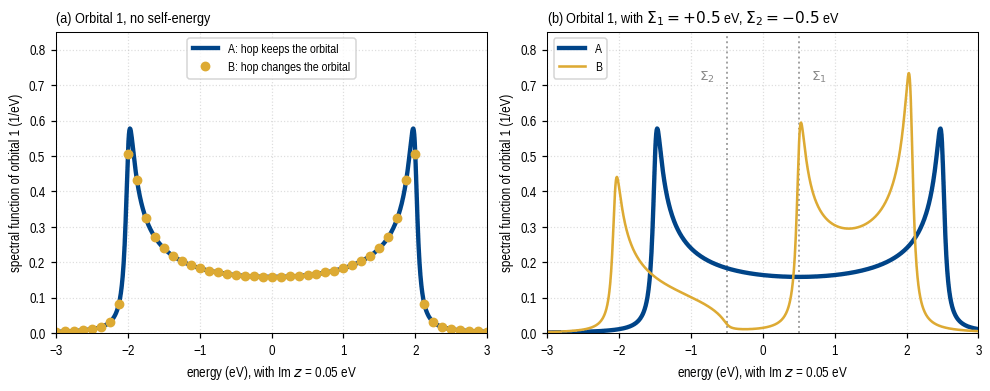

**(a), yellow dots on the blue line.** Two model chains, each with two orbitals per atom. In A an electron keeps its orbital when it hops to a neighbour; in B it switches every time. The curve shows how much of orbital 1 is found at each energy. Orbital 2 gives the same curve, so the density of states cannot tell A from B.

**(b), the two blue peaks.** Now a constant self-energy $\Sigma$ raises orbital 1 and lowers orbital 2 by 0.5 eV. Measure how far each blue peak has moved from panel (a). An electron in A that starts in orbital 1 meets only $\Sigma_1$, so its whole curve slides rigidly.

**(b), yellow between the dotted lines.** In B the same electron meets $\Sigma_1,\Sigma_2,\Sigma_1,\Sigma_2,\dots$ along the chain. An old energy $\epsilon$ becomes $E=\pm\sqrt{\epsilon^2+0.5^2}$ eV, which is never closer to zero than 0.5 eV. A gap opens; the small remainder inside it comes from the 0.05 eV broadening.

**(b), yellow at the two gap edges.** One edge has a peak, the other has none. At these energies $\epsilon=0$: the hops arriving from left and right cancel, so the orbitals no longer mix. The state at one edge is pure orbital 1; its partner is pure orbital 2, invisible in this plot. The peak tells you which is which.

**(b), the outermost yellow peaks.** Here $\epsilon=\pm2$ eV, so the band ends at $E=\pm\sqrt{4.25}\approx\pm2.06$ eV. The orbitals mix, but unequally: orbital 1 should be stronger on the right by a factor $(2.06+0.5)/(2.06-0.5)\approx1.64$. Divide the two peak heights to test it.

**Back to (a), anywhere.** One shared curve and the same two shifts led to two different results. No recipe fed only with the density of states and $\Sigma$ could deliver both: it also needs to know which orbital the electron visits next door.